# Length limits of symbol codes for chip-failure correction

## 1. Premises and conventions

A memory word is spread over $n$ chips. Each chip supplies one symbol of $b$ bits, so a symbol has $q=2^b$ possible values. A failing chip may replace its symbol by any other value, and the decoder is not told which chip failed.

The $q$ symbol values are identified with the elements of the finite field $F=\mathrm{GF}(2^b)$, which exists for each integer $b\ge 1$. Addition in $F$ is bitwise exclusive-or, so $a+a=0$ and subtraction is the same as addition.

A linear code with $r$ check symbols is the set

$$
C=\{c\in F^n : Hc=0\},
$$

where $H$ is an $r\times n$ matrix over $F$ of rank $r$. Its columns are $h_1,\dots,h_n$, one for each chip. The code has $k=n-r$ data symbols, and we require $k\ge 1$. The weight of a vector is the number of its nonzero entries.

Two tasks are considered:

- **Single-symbol correction:** each error of weight 0 or 1 is identified and removed.
- **Single-symbol correction with double-symbol detection:** in addition, each error of weight 2 is flagged as uncorrectable.

The question is how large $n$ can be when $r=2$ for the first task and $r=3$ for the second.

## 2. From decoding tasks to columns

If $c$ was stored and the error is $e$, the decoder receives $c+e$. It computes the syndrome

$$
S=H(c+e)=He .
$$

> **Pause and predict.** Suppose two different errors $e$ and $e'$ must be treated differently. What must be true of $e+e'$?

The two errors can produce the same received word when $c+e=c'+e'$ for some codewords $c,c'$. This means $e+e'=c+c'$, which is a codeword because the code is linear. Conversely, if $e+e'$ is a codeword, then storing $0$ with error $e$ and storing $e+e'$ with error $e'$ give the same received word. Hence the decoder can separate $e$ from $e'$ if and only if $e+e'\notin C$.

**Correction.** All errors of weight at most 1 must be separated from each other. The sum of two different such errors is a nonzero vector of weight 1 or 2, and each vector of weight 1 or 2 arises in this way. The condition is therefore that $C$ has no codeword of weight 1 or 2.

**Correction with detection.** Each error of weight 2 must also be separated from each error of weight at most 1. Their sum has weight 1, 2 or 3, and each vector of weight 3 is such a sum. The condition becomes that $C$ has no codeword of weight 1, 2 or 3.

Now translate this into a property of $H$. A codeword with nonzero entries $c_i$ at certain positions states that

$$
\sum_i c_i h_i=0,
$$

which is a linear dependence among the columns at those positions. Therefore:

- single-symbol correction is possible if and only if **any two columns are linearly independent**;
- correction with double-symbol detection is possible if and only if **any three columns are linearly independent**.

The coding question has become a question about how many vectors fit into a small space.

## 3. Two check symbols: the upper limit

For $r=2$ the columns lie in $F^2$, which has $q^2-1$ nonzero vectors.

> **Pause and predict.** One column $h_i$ rules out some vectors as further columns. How many vectors does it claim, counting itself?

A further column may not be a multiple of $h_i$. The nonzero multiples of $h_i$ form the set

$$
M_i=\{u h_i : u\in F,\ u\ne 0\},
$$

which has $q-1$ members, because $h_i\neq 0$. These members are also the syndromes that arise when chip $i$ fails with error value $u$.

The sets $M_i$ and $M_j$ are disjoint for $i\ne j$. If they shared a vector, then $u h_i=v h_j$ with $u,v\neq 0$, and the two columns would be dependent. So $n$ disjoint sets of $q-1$ vectors fit into $q^2-1$ vectors:

$$
n(q-1)\le q^2-1=(q-1)(q+1).
$$

Division by $q-1>0$ gives

$$
\boxed{\,n\le q+1\qquad (r=2)\,}
$$

## 4. Two check symbols: the limit is reached

> **Pause and predict.** Try to write down $q+1$ columns, no two proportional. What could label the first $q$ of them?

Use the field elements themselves as labels:

$$
\begin{pmatrix}1\\ t\end{pmatrix}\ \text{for each } t\in F,
\qquad\text{and}\qquad
\begin{pmatrix}0\\ 1\end{pmatrix}.
$$

There are $q+1$ columns. Two of the first kind, with labels $x\ne y$, have determinant $y-x\neq 0$. A column of the first kind together with the last one has determinant $1$. Any two columns are thus independent, and $n=q+1$ is attained.

The decoder can be read off. An error $u$ at label $t$ gives $S=(S_0,S_1)=(u,ut)$. If $S_0\ne 0$, the error value is $u=S_0$ and the failed chip has label $t=S_1/S_0$. If $S_0=0$ and $S_1\neq 0$, the last chip failed with error value $S_1$.

What does this full-length code do with two failed chips? Let the chips labelled $0$ and $1$ both have the error value $u$. The syndrome is

$$
u\begin{pmatrix}1\\0\end{pmatrix}+u\begin{pmatrix}1\\1\end{pmatrix}
=\begin{pmatrix}0\\u\end{pmatrix}.
$$

The decoder blames the last chip, which is sound, and alters a third symbol. Detection of double errors therefore needs the stronger column condition.

## 5. Three check symbols: the upper limit

For $r=3$ the columns lie in $F^3$, and any three must be independent.

> **Pause and predict.** Can the three-dimensional problem be reduced to the two-dimensional one already solved? What would you sacrifice?

Sacrifice one column. Since $h_n\neq 0$, it can be extended to a basis of $F^3$, so there is an invertible $3\times 3$ matrix $T$ with

$$
T h_n=\begin{pmatrix}0\\0\\1\end{pmatrix}.
$$

Replacing $H$ by $TH$ leaves the code unchanged, because $THc=0$ if and only if $Hc=0$. It also preserves the independence of columns. So assume that $h_n$ already has this form.

Take any two other columns, $h_i=(a_1,a_2,a_3)^{\mathsf T}$ and $h_j=(b_1,b_2,b_3)^{\mathsf T}$. Independence of $h_i,h_j,h_n$ requires a nonzero determinant. Expanding along the third column,

$$
\det\begin{pmatrix}a_1&b_1&0\\a_2&b_2&0\\a_3&b_3&1\end{pmatrix}
=a_1b_2-a_2b_1
=\det\begin{pmatrix}a_1&b_1\\a_2&b_2\end{pmatrix}\neq 0 .
$$

The right-hand side contains just the top two entries of each column. Thus, after the bottom row is deleted, the remaining $n-1$ columns are vectors in $F^2$ of which any two are independent. Section 3 applies to them:

$$
n-1\le q+1 .
$$

Hence

$$
\boxed{\,n\le q+2\qquad (r=3)\,}
$$

## 6. Three check symbols: the limit is reached

> **Pause and predict.** The earlier columns were $(1,t)^{\mathsf T}$. Which third entry would you append, and which two extra columns would you add?

Append $t^2$, and add two unit vectors:

$$
\begin{pmatrix}1\\t\\t^2\end{pmatrix}\ \text{for each }t\in F,
\qquad
\begin{pmatrix}0\\1\\0\end{pmatrix},
\qquad
\begin{pmatrix}0\\0\\1\end{pmatrix}.
$$

These are $q+2$ columns. A triple contains zero, one or two of the extra columns, which leaves four cases. Let $x,y,z$ be different field elements.

**Three labelled columns** (present when $q\ge 4$). The Vandermonde determinant is

$$
\det\begin{pmatrix}1&1&1\\x&y&z\\x^2&y^2&z^2\end{pmatrix}
=(y-x)(z-x)(z-y)\ne 0 .
$$

**Two labelled columns and $(0,0,1)^{\mathsf T}$.** Expansion along the last column gives $y-x\neq 0$.

**Two labelled columns and $(0,1,0)^{\mathsf T}$.** Expansion along the last column gives

$$
\det\begin{pmatrix}1&1&0\\x&y&1\\x^2&y^2&0\end{pmatrix}=x^2-y^2=(x-y)(x+y).
$$

> **Pause and predict.** Where does $q=2^b$ enter?

In $F$ we have $x-y=x+y$, so the determinant equals $(x+y)^2$. It is nonzero because $x\neq y$. This step uses the premise that symbols are made of bits: in a field with $1+1\ne 0$, the choice $y=-x\ne 0$ would make the determinant vanish.

**One labelled column and both extra columns.** The matrix is triangular with unit diagonal, and its determinant is $1$.

Any three columns are independent, so $n=q+2$ is attained.

### Watching the detection work

A single error $u$ at label $t$ has the syndrome $(S_0,S_1,S_2)=(u,ut,ut^2)$, which satisfies $S_0S_2=S_1^2$. Now let two chips with labels $x\ne y$ have nonzero error values $u$ and $v$. Then

$$
S_0=u+v,\qquad S_1=ux+vy,\qquad S_2=ux^2+vy^2 .
$$

Multiplying out, the terms in $u^2$ and $v^2$ cancel and

$$
S_0S_2-S_1^2=uv\,(x^2+y^2-2xy)=uv\,(x-y)^2\neq 0 .
$$

The syndrome fails the test for a single error at a labelled chip. Could it instead imitate an error at one of the two extra chips? That would require $S_0=0$ and one of $S_1,S_2$ equal to zero. But $S_0=0$ means $v=u$, and then $S_1=u(x+y)$ and $S_2=u(x+y)^2$ are both nonzero. The double error is flagged.

## 7. One statement for the designer

> **Pause and predict.** Subtract the check symbols from each limit. What do you notice?

The two results give

$$
k\le (q+1)-2=q-1,
\qquad
k\le (q+2)-3=q-1 .
$$

Both codes have the same ceiling on data symbols. The constructions show why $q-1$ fits. The columns with $t=0$ and the extra columns are unit vectors, so they can serve the check symbols. The $q-1$ nonzero labels remain for data. With data symbols $d_i$ at different nonzero labels $t_i$, the check symbols are

$$
p_0=\sum_i d_i,\qquad p_1=\sum_i t_i d_i,\qquad p_2=\sum_i t_i^2 d_i ,
$$

where $p_2$ is present for $r=3$. Each row of $Hc$ then adds a sum to itself and gives $0$.

A shorter code follows by omitting data columns. The unit columns stay, so the rank remains $r$, and the remaining columns inherit the independence. Every $k$ from $1$ to $q-1$ is therefore available.

## 8. Numerical illustration: x4 chips, two beats joined

Consider a model module with 16 data chips, each delivering 4 bits per beat. Check chips of the same width are added: two for correction, or three for correction with double-chip detection. The module then has 18 or 19 chips in total.

There are two ways to form symbols:

- **One beat per symbol.** Each beat is its own codeword, and $b=$ 4.
- **Two beats per symbol.** The bits that a chip delivers in two successive beats are joined, and $b=$ 8.

> **Pause and predict.** The number of chips is the same in both cases. Which grouping admits the codes?

| Quantity | One beat | Two beats joined |
|---|---|---|
| Symbol values $q$ | 16 | 256 |
| Limit $q+1$ for two check chips | 17 | 257 |
| Chips needed | 18 | 18 |
| Limit $q+2$ for three check chips | 18 | 258 |
| Chips needed | 19 | 19 |
| Largest number of data chips $q-1$ | 15 | 255 |

With one beat per symbol, both codes miss by one chip: no code linear over the field of 16 elements does either task with these numbers of chips. With two beats joined, both codes exist. Each codeword then carries 128 data bits.

The largest number of data chips, $q-1=2^b-1$, is plotted on a logarithmic scale against the symbol width $b$; only the points at whole $b$ belong to codes, and the curve between them guides the eye. The horizontal line marks the 16 data chips of the module, which are held fixed. The point at $b=$ 4 lies just below this line, while the points from $b=$ 5 onward lie above it.

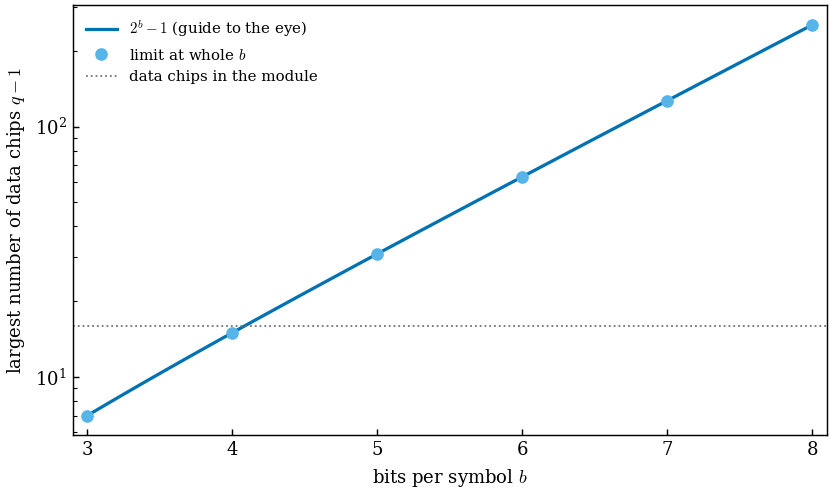

To build the two-check code, give the data chips 16 different nonzero labels $t_i$ from the field of 256 elements and form $p_0$ and $p_1$. If a data chip fails in either beat or in both, its joined symbol changes by one nonzero value $u$. The syndrome $(u,ut)$ names the chip through $t=S_1/S_0$ and supplies the correction $u$.

The counting argument of Section 3 also shows how much room is left. Single-chip errors occupy $n(q-1)$ of the $q^2-1$ nonzero syndromes, which is the share

$$
\frac{n(q-1)}{q^2-1}=\frac{n}{q+1}.
$$

For the joined symbols this share is 7.00 %. For one-beat symbols the same formula would demand 105.9 %, more syndromes than exist. Joining two beats removes this obstruction without adding a chip.